Field-free thickness and back-surface recombination of a thinned CCD, inferred from its MTF

1. The problem

A thinned charge-coupled device with a pixel pitch p = 15 µm is illuminated from the back. Between the back surface and the edge of the depletion region lies a layer of p-type silicon without an electric field. Electrons generated at the back surface cross this layer by diffusion, spread sideways on the way, and partly recombine at the surface. The thickness d of the layer and the recombination velocity S of the back surface are to be found.

The following data were made for this exercise and are rounded as measured data are. Each uncertainty is a standard uncertainty, and the three errors are taken as independent.

Collected fraction under uniform light: η₀ = 0.71 ± 0.01
Modulation transfer at half the Nyquist frequency: T₁ = 0.607 ± 0.005
Modulation transfer at the Nyquist frequency: T₂ = 0.182 ± 0.003

Here η₀ is the number of electrons collected per electron generated. T is the modulation depth of the pixel signals divided by that of the illumination, with the blur of the projection lens already removed. The modulation is recorded while the pattern is shifted in steps smaller than a pixel, so that T describes the response before sampling.

The Nyquist frequency is 1/(2p) = 33.3 cycles/mm. With the angular spatial frequency k = 2πf, the two patterns have k₁ = π/(2p) and k₂ = π/p.

The plan is to obtain d and S from η₀ and T₂, and to keep T₁ as a test of the model.

2. Premises of the model

Let z run from the back surface, z = 0, to the depletion edge, z = d. Let x run along the surface, across the stripes of the pattern. The premises are:

• The light is steady, and it generates all electrons in a sheet at z = 0.
• The excess electron density n obeys linear diffusion with a constant coefficient D. Recombination inside the layer is neglected.
• The back surface removes electrons at the rate S n per unit area.
• The depletion edge collects every electron that reaches it, so n = 0 at z = d.
• Beyond the depletion edge, electrons move straight to the pixel in front of them. Each pixel collects over its full pitch, and charge transfer to the output adds no blur.

The generation rate per unit area is

G(x) = G₀ [1 + m cos(kx)], with 0 ≤ m ≤ 1.

3. The diffusion MTF

In the steady state the density satisfies ∂²n/∂x² + ∂²n/∂z² = 0. The flux entering the layer at the back surface is what is generated minus what recombines there:

−D ∂n/∂z = G − S n at z = 0.

The problem is linear, so the uniform and the modulated part of G can be treated separately.

Modulated part. Put n = N(z) cos(kx), driven by the amplitude g = m G₀. Then N″ = k²N, and the solution that vanishes at z = d is N = A sinh[k(d − z)]. The condition at z = 0 gives

D k A cosh(kd) = g − S A sinh(kd),

so that A = g / [D k cosh(kd) + S sinh(kd)].

The flux amplitude at the depletion edge is −D N′(d) = D k A. Divided by g, it is the transferred fraction

η(k) = 1 / [cosh(kd) + (S/(Dk)) sinh(kd)].

Uniform part. For k → 0, sinh(kd)/k → d, and the collected fraction becomes

η₀ = 1 / (1 + S d/D).

The flux through the depletion edge is therefore G₀[η₀ + m η(k) cos(kx)], and its modulation depth is m η(k)/η₀. Dividing by the depth m of the illumination gives the diffusion MTF:

M(k) = (1 + S d/D) / [cosh(kd) + (S/(Dk)) sinh(kd)].

Two dimensionless quantities carry all the dependence, s = S d/D and q = kd:

M = (1 + s) / (C + s H), with C = cosh q and H = sinh q / q.

For a perfectly passivated surface, s = 0 and M = 1/cosh q. For s → ∞, M → q/sinh q.

4. The pixel aperture

A pixel centred at x₀ averages the flux over its pitch. The average of cos(kx) from x₀ − p/2 to x₀ + p/2 is cos(kx₀) times

P(k) = sin(kp/2) / (kp/2).

The measured transfer is the product T = P M. At the Nyquist frequency kp/2 = π/2 and P₂ = 2/π. At half that frequency kp/2 = π/4 and P₁ = 2√2/π. The diffusion part of the Nyquist datum is thus

M₂ = T₂/P₂ = 0.2859.

5. How M responds to the two unknowns

The inversion and its errors both need the derivatives of ln M = ln(1 + s) − ln(C + sH). Define

a = ∂(ln M)/∂s at fixed q,
b = −∂(ln M)/∂(ln q) at fixed s.

For a, differentiation gives 1/(1 + s) − H/(C + sH), which combines to

a = (C − H) / [(1 + s)(C + sH)].

For b, use dC/dq = sinh q and q dH/dq = C − H:

b = [q sinh q + s(C − H)] / (C + sH).

The difference C − H is positive for q > 0, because q cosh q − sinh q is zero at q = 0 and has the positive derivative q sinh q. Hence a and b are both positive, and two consequences follow.

First, at fixed s the MTF falls steadily from 1 at q = 0 to 0 at large q. Each value of M between 0 and 1 then belongs to one value of q.

Second, a more strongly recombining surface has a higher MTF at the same thickness. A given M can therefore come from a thin layer with a good surface or from a thicker layer with a poor one.

The second point sets bounds on what T₂ can say by itself. With s = 0, M₂ = 1/cosh q gives d = 9.19 µm. With s → ∞, M₂ = q/sinh q gives d = 14.65 µm. Every thickness between these two bounds fits T₂ with a suitable s. The collected fraction removes this freedom.

6. The inversion

Step 1. The collected fraction gives s without any knowledge of d:

s = 1/η₀ − 1 = 0.408.

Step 2. With this s, solve

(1 + s) / (cosh q + s sinh q / q) = M₂

for q. The root is q₂ = 2.100. Since k₂ = π/p,

d = q₂ p/π = 10.03 µm.

Step 3. The data contain S in the combination S/D, and s/d = 0.0407 µm⁻¹ is its value. To convert it into a velocity, D must be supplied. With an assumed D = 30 cm²/s,

S = s D/d = 122.2 m/s.

The thickness does not depend on the assumed D. The velocity is proportional to it.

7. How the data errors carry through

Let δη and δT₂ be small errors of the two data used. To first order, the error of s is

δs = −δη/η₀².

P₂ is fixed by the pitch, which is taken as free of error, so δ(ln M₂) = δT₂/T₂. The definitions of a and b, evaluated at q₂ and marked a₂ and b₂, give

δT₂/T₂ = a₂ δs − b₂ δd/d.

Solving for the thickness error,

δd/d = (a₂ δs − δT₂/T₂) / b₂.

For S = sD/d with fixed D, δS/S = δs/s − δd/d. The error δs enters twice, directly and through d, and the two parts must be combined before squaring:

δS/S = (1/s − a₂/b₂) δs + (1/b₂) δT₂/T₂.

At the solution, a₂ = 0.321 and b₂ = 1.90. The standard uncertainty of s is

u(s) = u(η₀)/η₀² = 0.020.

The independent contributions are:

To d, from η₀: 0.034 µm
To d, from T₂: 0.087 µm
To S, from η₀: 5.5 m/s
To S, from T₂: 1.1 m/s

Adding the squares in each pair and taking the root gives the results:

d = 10.03 ± 0.09 µm
S = 122.2 ± 5.6 m/s, for the assumed D

The thickness error comes mainly from the MTF, and the velocity error mainly from the collected fraction. For a given D, a more accurate value of S thus calls first for a better measurement of η₀. An independent relative uncertainty of D would be added in quadrature to that of S.

8. Testing the model with the third datum

The datum T₁ has not been used. At half the Nyquist frequency q₁ = q₂/2, and the model predicts

T₁(model) = P₁ (1 + s) / (cosh q₁ + s sinh q₁ / q₁) = 0.6063.

The measured value differs from this by 0.0007. To judge the difference, its uncertainty is needed. The prediction inherits errors through s and d:

δT₁(model)/T₁(model) = a₁ δs − b₁ δd/d = (a₁ − b₁a₂/b₂) δs + (b₁/b₂) δT₂/T₂,

where a₁ and b₁ are evaluated at q₁. Combining these two terms with the measurement error of T₁ gives a standard uncertainty of 0.0062 for the difference. The difference is smaller than this, so the third datum is consistent with the model and the inferred parameters.

9. Why two MTF values do not replace the collected fraction

Two unknowns and two MTF values suggest that η₀ could be left out. The error calculation shows what this would cost. Write ε₁ = δT₁/T₁ and ε₂ = δT₂/T₂. Then

a₁ δs − b₁ δd/d = ε₁
a₂ δs − b₂ δd/d = ε₂.

With Δ = a₁b₂ − a₂b₁, the solution is

δs = (b₂ε₁ − b₁ε₂)/Δ
δd/d = (a₂ε₁ − a₁ε₂)/Δ.

The trouble is a small Δ. Its origin appears in the expansion for small q:

1/M = 1 + q² (3 + s)/[6(1 + s)] + terms of order q⁴.

To leading order, −ln M is q² times a function of s. Both a and b are then proportional to q², with factors that are the same at both frequencies, and the two products in Δ cancel. What remains comes from the higher terms. Low-frequency MTF data thus determine one combination of d and s, not each of them.

The two curves cross at such a small angle that their intersection is poorly defined, whereas the vertical line at the measured η₀ = 0.71 cuts both of them clearly. Each curve shows the thickness d that reproduces one MTF datum, T₁ = 0.607 or T₂ = 0.182, when the collected fraction η₀ = 1/(1 + s) is varied at the fixed pitch p = 15 µm.

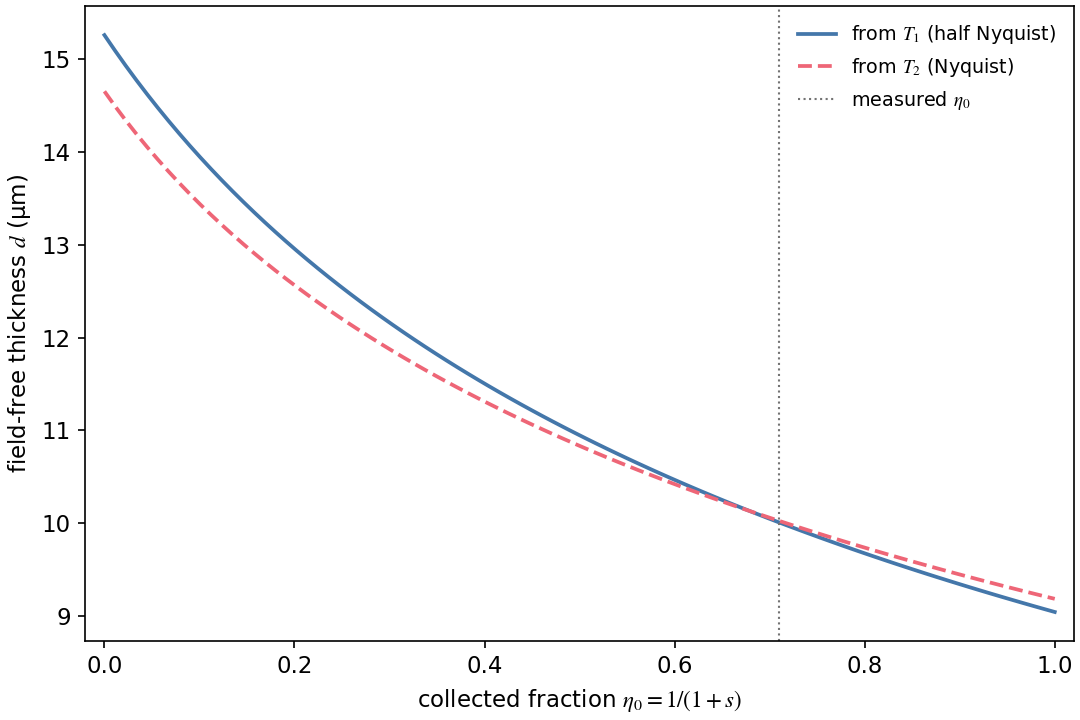

At the solution found above, Δ = 0.036. The given errors of T₁ and T₂ would lead to

u(s) = 0.54 and u(d) = 0.97 µm.

This first-order uncertainty of s is larger than s itself. The MTF pair alone would not distinguish this surface from a perfectly passivated one, while the collected fraction gives s with an uncertainty of 0.020.

Leaving out η₀ and assuming a passivated surface does not help either. It gives the lower bound of section 5, which lies 0.84 µm below the inferred thickness. This shift exceeds the standard uncertainty u(d) of section 7, and averaging repeated MTF measurements does not reduce it.

10. What the parameters say about cross-talk

Lateral spread. Consider electrons generated along one line parallel to the stripes. The profile of those collected, normalised to unit area, is the line spread function, and M(k) is its cosine transform. Expanding the cosine gives M = 1 − k²⟨x²⟩/2 + … . Comparison with the expansion in section 9 yields

⟨x²⟩ = d² (3 + s)/[3(1 + s)].

The root-mean-square displacement is 9.01 µm, or 0.60 pixel pitches. For s = 0 it would equal d. Recombination narrows the profile of the collected electrons.

Effect of passivation. Suppose the surface is passivated completely while d stays the same. The transfer at the Nyquist frequency then changes from 0.182 to P₂/cosh q₂ = 0.154. This looks like a loss, but the MTF is normalised to the mean signal, and the mean signal rises from 0.71 to 1 electron per generated electron.

The modulated signal itself is proportional to η₀M = 1/(C + sH). It grows when s falls, since H is positive. Complete passivation multiplies it by

(C + sH)/C = 1 + s tanh(q)/q,

which at the Nyquist frequency is 1.19. For the same light, passivation therefore raises the mean signal and the modulated signal together. The MTF falls because the mean signal rises by the larger factor.